Question: How do I get all the cumulants of the force that gas molecules exert on a torsion mirror?

A small mirror hangs on a torsion fibre in nitrogen at high vacuum. I know how to get the mean force on one face: multiply the impact rate by the mean momentum transfer. But the force is a train of separate kicks, and I would like its whole statistics: variance, skewness, higher cumulants and time correlation. Campbell's theorem is said to give these, yet it contains ⟨a²⟩ where I expected the variance of the kick size a. How is the theorem derived for every order? When does the force become Gaussian? And how can the mean square angle obey equipartition, which does not contain the pressure, when the number of kicks is proportional to the pressure?

Answer

The characteristic function of a sum of independent pulses at Poisson times can be written as a single integral, and every cumulant follows from it by differentiation. Problems 1 to 4 derive this result and work out one full distribution. Problems 5 to 8 apply it to your mirror.

The signal is

x(t) = Σⱼ aⱼ F(t − tⱼ),

with three premises.

(i) The times tⱼ form a Poisson process of constant rate ν on the whole time axis. The number of them in an interval of length L has a Poisson distribution of mean νL, and for a given number the times are independent and uniform in the interval.

(ii) The amplitudes aⱼ are real, independent of one another and of the times, and have a common distribution with finite moments ⟨aⁿ⟩.

(iii) The pulse shape F is a fixed real function, bounded and absolutely integrable. Every power Fⁿ with n ≥ 1 is then absolutely integrable too.

Angle brackets denote averages, and integrals without limits run over the whole real axis. The characteristic function is G(q) = ⟨exp(iqx)⟩. The cumulant κₙ is (−i)ⁿ times the nth derivative of ln G at q = 0. Thus κ₁ is the mean and κ₂ the variance. The skewness is γ₁ = κ₃/κ₂^(3/2), and the excess kurtosis is γ₂ = κ₄/κ₂².

Problem 1. The characteristic function

Find G(q), first for the pulses that begin in a window of length L and then for all pulses.

Solution. Take the window from −L/2 to L/2 and suppose that it holds a single pulse, at a uniformly distributed time t′. Its contribution to x(t) has the characteristic function

φ = (1/L) ∫[−L/2, L/2] dt′ ⟨exp(iqaF(t − t′))⟩,

where the brackets now average over a. Adding and subtracting 1 under the integral gives

φ = 1 + J/L,   J = ∫[−L/2, L/2] dt′ ⟨exp(iqaF(t − t′)) − 1⟩.

If the window holds N pulses, their contributions are independent by (i) and (ii), so their sum has the characteristic function φᴺ. The average over the Poisson distribution of N is an exponential series:

Σ exp(−νL) (νL)ᴺ φᴺ/N! = exp(νL(φ − 1)) = exp(νJ),

with N running from 0 to ∞.

Now let L grow. The sum defining x(t) converges absolutely with probability one, because the sum of the absolute values of its terms has the finite mean ν⟨|a|⟩∫|F| du. The integral J converges as well: since |exp(iz) − 1| ≤ |z| for real z, its integrand is bounded by |q|⟨|a|⟩|F|. With the age u = t − t′ of a pulse as the variable,

ln G(q) = ν ∫ du ⟨exp(iqaF(u)) − 1⟩.   (1)

The time t has dropped out, so x has the same distribution at all times. No condition was placed on the overlap of the pulses.

Problem 2. Campbell's theorem

Find all cumulants. Explain why the variance contains ⟨a²⟩, and find the limit of the distribution at high rate.

Solution. Each derivative of (1) with respect to q brings down a factor iaF(u). We may differentiate under the integral, because the nth derivative of the integrand is bounded by ⟨|a|ⁿ⟩|F|ⁿ, which is integrable. Setting q = 0 gives

κₙ = ν ⟨aⁿ⟩ ∫ F(u)ⁿ du,   n = 1, 2, 3, …   (2)

This is Campbell's theorem for all cumulants. The nth cumulant of the signal is fixed by the nth moment of the amplitude.

To see where ⟨a²⟩ comes from, take a rectangular pulse of height 1 and duration τ. Then x is the sum of the N amplitudes that arrived during the last interval τ, and N has mean and variance both equal to ντ. The law of total variance gives

Var x = ⟨N⟩ Var a + (Var N) ⟨a⟩² = ντ (Var a + ⟨a⟩²) = ντ ⟨a²⟩.

The first term is the one you expected. The second comes from the fluctuating number of pulses, and it remains when all the amplitudes are equal.

For the limit of high rate, hold F and the amplitude distribution fixed, with κ₂ > 0. Every cumulant is proportional to ν, so the standardised cumulant κₙ/κ₂^(n/2) scales as ν^(1 − n/2). The skewness falls as 1/√ν and the excess kurtosis as 1/ν.

The distribution itself converges too. For real z, the difference between exp(iz) and 1 + iz − z²/2 has modulus at most |z|³/6. Used in (1), this shows that the logarithm of the characteristic function of (x − κ₁)/√κ₂ differs from −q²/2 by at most

|q|³ ν ⟨|a|³⟩ ∫|F|³ du / (6 κ₂^(3/2)).

This bound falls as 1/√ν. By Lévy's continuity theorem the standardised signal tends in distribution to a Gaussian of zero mean and unit variance.

Problem 3. Several times, and linear filters

Find the covariance C(s) of x(t) and x(t + s), and its spectrum. Then find the cumulants of the output of a linear instrument that has x as its input.

Solution. For real constants c₁, …, cₙ, the combination c₁x(t + s₁) + … + cₙx(t + sₙ) is again a sum of pulses with the same times and amplitudes. Its pulse shape is c₁F(u + s₁) + … + cₙF(u + sₙ), which satisfies (iii), so (2) applies to it.

Cumulants are multilinear. In the nth cumulant of the combination, the coefficient of the product c₁c₂…cₙ is therefore n! times the joint cumulant of the n values of x. On the right side of (2), the same product has the coefficient n! ν⟨aⁿ⟩ times the integral of the product of the n shifted pulses. Hence

κ(x(t + s₁), …, x(t + sₙ)) = ν ⟨aⁿ⟩ ∫ F(u + s₁) … F(u + sₙ) du.

The case n = 2 is the covariance:

C(s) = ⟨x(t)x(t + s)⟩ − ⟨x⟩² = ν ⟨a²⟩ ∫ F(u)F(u + s) du.   (3)

Define the two-sided spectrum by S(ω) = ∫ C(s) exp(iωs) ds, so that the variance is ∫ S(ω) dω/(2π). Insert (3) and write exp(iωs) = exp(iω(u + s)) exp(−iωu). The double integral splits into the Fourier transform of F and its complex conjugate:

S(ω) = ν ⟨a²⟩ |∫ F(u) exp(iωu) du|².   (4)

A linear, time-independent instrument with an absolutely integrable impulse response h has the output ∫ h(t′)x(t − t′) dt′. It acts on each pulse separately and turns F into the convolution

(h∗F)(u) = ∫ h(t′)F(u − t′) dt′.

This function is again bounded and absolutely integrable. Equations (1) to (4) therefore hold for the output with h∗F in place of F.

Problem 4. Exponential pulses with exponential amplitudes

Let F(u) = exp(−u/τ) for u ≥ 0 and F(u) = 0 for u < 0. Let the amplitudes have the density exp(−a/a₀)/a₀ for a > 0. Find the distribution of x and its covariance.

Solution. The amplitude average is an elementary integral:

⟨exp(iqaF)⟩ − 1 = 1/(1 − iqa₀F) − 1 = iqa₀F/(1 − iqa₀F).

In (1) substitute z = exp(−u/τ), for which du = −τ dz/z. With the abbreviation r = ντ,

ln G(q) = r ∫[0, 1] dz iqa₀/(1 − iqa₀z) = −r ln(1 − iqa₀).

So G(q) = (1 − iqa₀)^(−r). By Euler's integral for the gamma function Γ, this is the characteristic function of the density

P(x) = x^(r − 1) exp(−x/a₀) / (Γ(r) a₀^r),   x > 0.   (5)

A characteristic function determines its distribution, so x follows a Gamma law of shape ντ and scale a₀.

The cumulants can now be found in two ways. Expanding the logarithm gives κₙ = r (n − 1)! a₀ⁿ. Equation (2), with ⟨aⁿ⟩ = n! a₀ⁿ and ∫Fⁿ du = τ/n, gives the same. In particular

κ₁ = ra₀,   κ₂ = ra₀²,   γ₁ = 2/√r,   γ₂ = 6/r.

The overlap integral in (3) is (τ/2) exp(−|s|/τ), and ⟨a²⟩ = 2a₀², so

C(s) = ra₀² exp(−|s|/τ).

The parameter r is the mean number of arrivals in one decay time. For r < 1 the density (5) diverges at x = 0. For r > 1 it vanishes there and has its maximum at (r − 1)a₀. Two such signals with the same τ and the same ra₀² have the same covariance and spectrum, although one may have r < 1 and the other r > 1. The higher cumulants tell them apart.

Problem 5. The rate and size of molecular impacts

A flat face of area A is at rest in a classical ideal gas of molecular mass m, temperature T and pressure p. Find ν and all moments of the momentum a delivered in one impact.

The premises of the model are these. The incoming molecules are independent and uniformly distributed, with number density n₀ = p/(kT), where k is Boltzmann's constant. They have Maxwell velocities. They fly freely near the mirror, without colliding with the outgoing molecules, and they are reflected specularly.

Solution. Let v be the velocity component towards the face. With v₀ = √(kT/m), its density is

f(v) = exp(−v²/(2v₀²)) / (√(2π) v₀).

The molecules with a component between v and v + dv that arrive during dt come from a volume Av dt. Their mean number is n₀Av f(v) dv dt. In an ideal gas the numbers of molecules in disjoint regions of position and velocity are independent Poisson variables, and different arrival times or velocities correspond to disjoint regions. This gives premises (i) and (ii). Integration over v > 0 gives the rate

ν = n₀Av₀/√(2π) = pA/√(2πmkT).   (6)

Among the molecules that arrive, the density of v carries the extra factor v. After normalisation it is (v/v₀²) exp(−v²/(2v₀²)). Specular reflection reverses v and delivers the momentum a = 2mv. The substitution z = v²/(2v₀²) turns the moments into Euler integrals:

⟨aⁿ⟩ = αⁿ Γ(1 + n/2),   α = √(8mkT).   (7)

The first four are

⟨a⟩ = (√π/2) α,   ⟨a²⟩ = α²,   ⟨a³⟩ = (3√π/4) α³,   ⟨a⁴⟩ = 2α⁴.

Since ⟨a⟩ = √(2πmkT), the product ν⟨a⟩ equals pA, which is the mean force you started from.

For numbers take N₂ with m = 28 amu, at T = 300 K and p = 1.0 × 10⁻⁵ Pa. The model mirror is a thin rectangle with an assumed width W = 2 mm and an assumed height H = 1 mm, so that A = WH. Each face receives ν = 5.75 × 10¹¹ impacts per second. The mean momentum per impact is 3.48 × 10⁻²³ N s, and the mean force on a face is 2.00 × 10⁻¹¹ N.

Problem 6. The force on one face

Model each impact as a constant force acting for a time τ₀, the same for all molecules. Find the cumulants of the instantaneous force on one face of the resting mirror. Then find those of the force averaged over a time Δ ≥ τ₀.

Solution. The amplitude a is a momentum, so F must have unit area: F = 1/τ₀ for 0 ≤ u < τ₀, and zero otherwise. Then ∫Fⁿ du = τ₀^(1 − n), and (2) with (7) gives

κₙ = ν αⁿ Γ(1 + n/2) τ₀^(1 − n).   (8)

The force is zero when no molecule has arrived during the last τ₀. This has the probability exp(−ντ₀).

Averaging over Δ is the filter h = 1/Δ for 0 ≤ u < Δ. By Problem 3 the pulse becomes h∗F, a trapezoid of height 1/Δ. It has a flat top of length Δ − τ₀ and two linear ramps, each of length τ₀. The top contributes (Δ − τ₀)/Δⁿ to the integral of the nth power, and each ramp contributes τ₀/((n + 1)Δⁿ). The averaged force therefore has the cumulants

κₙ = ν αⁿ Γ(1 + n/2) Δ^(1 − n) [1 − (n − 1)τ₀/((n + 1)Δ)].   (9)

The mean is pA for every Δ. In the limit τ₀/Δ → 0 the square bracket tends to 1 and the duration of an impact drops out.

Equation (8) and this limit of (9) have the same form. Writing d for τ₀ in the first case and for Δ in the second, we get

√κ₂/κ₁ = 2/√(πνd),   γ₁ = 3√π/(4√(νd)),   γ₂ = 2/(νd).

The approach to a Gaussian is thus governed by νd, the mean number of impacts that contribute to one reading. It plays the part that r played in Problem 4.

With an assumed duration τ₀ = 1 ps, the model has ντ₀ = 0.575. The instantaneous force is zero with probability 0.563, that is, for more than half of the time. Equations (8) and (9) give the following values.

Instantaneous force: √κ₂/κ₁ = 1.49, γ₁ = 1.75, γ₂ = 3.48.

Average over 1 ns: √κ₂/κ₁ = 0.0471, γ₁ = 0.0554, γ₂ = 0.00348.

Average over 1 ms: √κ₂/κ₁ = 4.71 × 10⁻⁵, γ₁ = 5.54 × 10⁻⁵, γ₂ = 3.48 × 10⁻⁹.

At one and the same pressure, then, the model force is intermittent on the time scale of an impact, while the skewness and excess kurtosis of its average tend to zero as the averaging time grows.

Problem 7. Torque noise and gas drag

The torsion axis lies in the plane of the mirror, passes through its centre and is parallel to the sides of length H. The same gas acts on both faces, and impacts on the edges are left out of the model. Find the cumulants of the torque on the resting mirror in the limit τ₀ → 0. Then find the mean torque on a slowly turning mirror and compare the two.

Solution. The two faces supply independent Poisson processes, which together form one process of rate 2ν. Each impact has the sign + or − with equal probability, according to the face that it strikes. For the net force, the odd cumulants therefore vanish and the even ones are twice those of Problem 6.

An impact at the signed distance y from the axis delivers the angular momentum b = ±ay. The position y is uniform between −W/2 and W/2 and independent of a. The odd moments of b vanish, and for even n

⟨bⁿ⟩ = ⟨aⁿ⟩ (W/2)ⁿ/(n + 1).

In particular ⟨b²⟩ = α²W²/12 and ⟨b⁴⟩ = α⁴W⁴/40. The torque M(t), averaged over Δ, has the cumulants

κₙ = 2ν ⟨bⁿ⟩ Δ^(1 − n).

Its skewness is zero, and its excess kurtosis is γ₂ = ⟨b⁴⟩/(2νΔ⟨b²⟩²) = 9/(5νΔ).

As τ₀ → 0, the Fourier transform of the unit-area pulse tends to 1 at every fixed frequency. By (4) the spectrum of the torque before averaging becomes a constant:

S₀ = 2ν⟨b²⟩ = (4/3) νmkT W².   (10)

Its covariance is then S₀δ(s).

For the drag, let a surface element advance into the gas with velocity V. A molecule reaches it if v + V > 0. The arrival rate per unit area is n₀(v + V)f(v) dv, and each arrival delivers the momentum 2m(v + V). The mean pressure on the element is

Π(V) = 2mn₀ ∫[−V, ∞] (v + V)² f(v) dv.

At V = 0 this equals p. In the derivative with respect to V the boundary term vanishes, because the integrand is zero at the lower limit. Using (6),

Π′(0) = 4mn₀ ∫[0, ∞] v f(v) dv = 4mν/A.

The opposite face recedes and feels Π(−V). To first order in V, the net force per unit area is therefore −8mνV/A.

Let θ be the angle of the mirror, and let primes on θ denote time derivatives. The element at y has V = yθ′. Multiply the force per unit area by the lever arm y and integrate over the mirror, using ∫y² dA = AW²/12. The mean torque is −βθ′, with

β = (2/3) νmW².   (11)

Comparing (10) and (11) gives

S₀ = 2βkT.   (12)

This is the fluctuation–dissipation relation, with its two sides calculated separately from the impacts.

For the model mirror, S₀ = 5.91 × 10⁻⁴⁰ N² m² s and β = 7.13 × 10⁻²⁰ N m s. The torque averaged over 1 ms has a standard deviation √(S₀/Δ) = 7.68 × 10⁻¹⁹ N m and an excess kurtosis of 3.13 × 10⁻⁹.

Problem 8. The angle of the mirror

The mirror has the moment of inertia I and hangs on a lossless fibre of torsion constant K. Adopt the linear Langevin model

Iθ″ + βθ′ + Kθ = M(t),

in which the drag is taken to first order in the velocity and M(t) is the impact torque of the resting mirror, with τ₀ → 0. Assume underdamped motion. Find the stationary variance and covariance of θ, and the growth of the variance after a release from rest at θ = 0.

Solution. An impact b changes θ′ by b/I and leaves θ continuous. The angle is therefore a sum of pulses, θ(t) = Σⱼ bⱼ g(t − tⱼ), where g vanishes for u < 0 and

g(u) = exp(−λu) sin(Ωu)/(IΩ) for u ≥ 0,

λ = β/(2I),   Ω = √(K/I − λ²).

The function g is bounded and absolutely integrable, so the theorem applies with the rate 2ν, the amplitudes b and the pulse g. The mean angle is zero because ⟨b⟩ = 0.

For s ≥ 0, use sin(Ωu) sin(Ω(u + s)) = [cos(Ωs) − cos(2Ωu + Ωs)]/2 and integrate the two terms against exp(−2λu). With λ² + Ω² = K/I, the result is

∫ g(u)g(u + s) du = exp(−λs) [cos(Ωs) + (λ/Ω) sin(Ωs)]/(2βK).

At s = 0 this gives ∫g² du = 1/(2βK). Equations (2) and (12) then yield

⟨θ²⟩ = S₀/(2βK) = kT/K,   (13)

and (3) yields

C(s) = (kT/K) exp(−λ|s|) [cos(Ωs) + (λ/Ω) sin(Ω|s|)].

Equation (13) is equipartition, K⟨θ²⟩/2 = kT/2, and its derivation answers your last question. The impact rate is proportional to p. So is β, and hence the integral of the squared response to one impact is proportional to 1/p. At lower pressure the kicks are rarer, each one rings for longer, and the product in (2) stays the same.

The step from (2) to the angle rests on the model's premise that the kicks are independent of the motion. With that premise the fourth cumulant of θ is 2ν⟨b⁴⟩∫g⁴ du, which is positive. The Boltzmann distribution of the angle, proportional to exp(−Kθ²/(2kT)), is Gaussian and has a fourth cumulant of zero. The linear model thus reproduces the equilibrium variance but not the equilibrium fourth cumulant. The higher cumulants of Problems 6 and 7 are those of the mirror held at rest, for which V = 0 and the impacts satisfy (i) and (ii).

Now release the mirror from rest at θ = 0 at time zero. At time t the pulses that contribute have ages between 0 and t, so we use (2) with g cut off at u = t. The variance is S₀ ∫[0, t] g² du. If t is a whole number of periods 2π/Ω, then g(u + t) = exp(−λt) g(u) for u ≥ 0. The part of ∫g² du that lies beyond t is then the fraction exp(−2λt) of the whole, and at these times

⟨θ²(t)⟩ = (kT/K) [1 − exp(−2λt)].   (14)

To first order in λt this is 2λt·kT/K, with λ proportional to p.

Give the model mirror an assumed, uniformly distributed mass μ = 1.0 × 10⁻⁶ kg and an assumed torsion constant K = 1.0 × 10⁻¹² N m per radian. Then I = μW²/12 = 3.33 × 10⁻¹³ kg m². The motion is underdamped, with a period of 3.63 s and an amplitude decay time 1/λ = 9.35 × 10⁶ s.

During the first period after release, the two faces receive on average 4.17 × 10¹² impacts. By (14) they build up a root mean square angle of 5.67 × 10⁻⁸ rad. The variance then approaches its stationary value with the time constant 1/(2λ) = 4.68 × 10⁶ s, and by (13) the root mean square angle tends to 6.44 × 10⁻⁵ rad. The nitrogen pressure sets that time constant, while the final spread is set by T and K.

Compared with the mirror at p = 1.0 × 10⁻⁵ Pa, the same mirror at 1.0 × 10⁻⁴ Pa and at 0.0010 Pa gains its spread sooner but ends with the same one. The plot shows the root mean square angle from (14), drawn as a smooth curve through its values at whole periods, with T = 300 K and K = 1.0 × 10⁻¹² N m per radian held fixed. Each curve first rises in proportion to √(pt) and then, for t beyond 1/(2λ), levels off at the equipartition value of 6.44 × 10⁻⁵ rad.

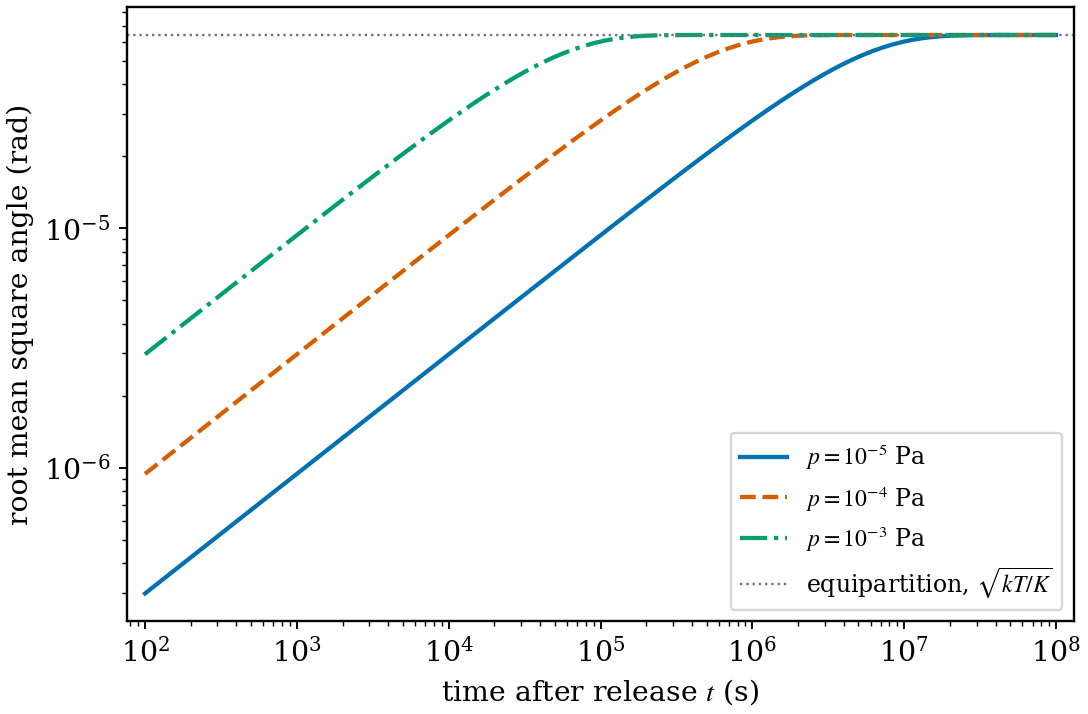

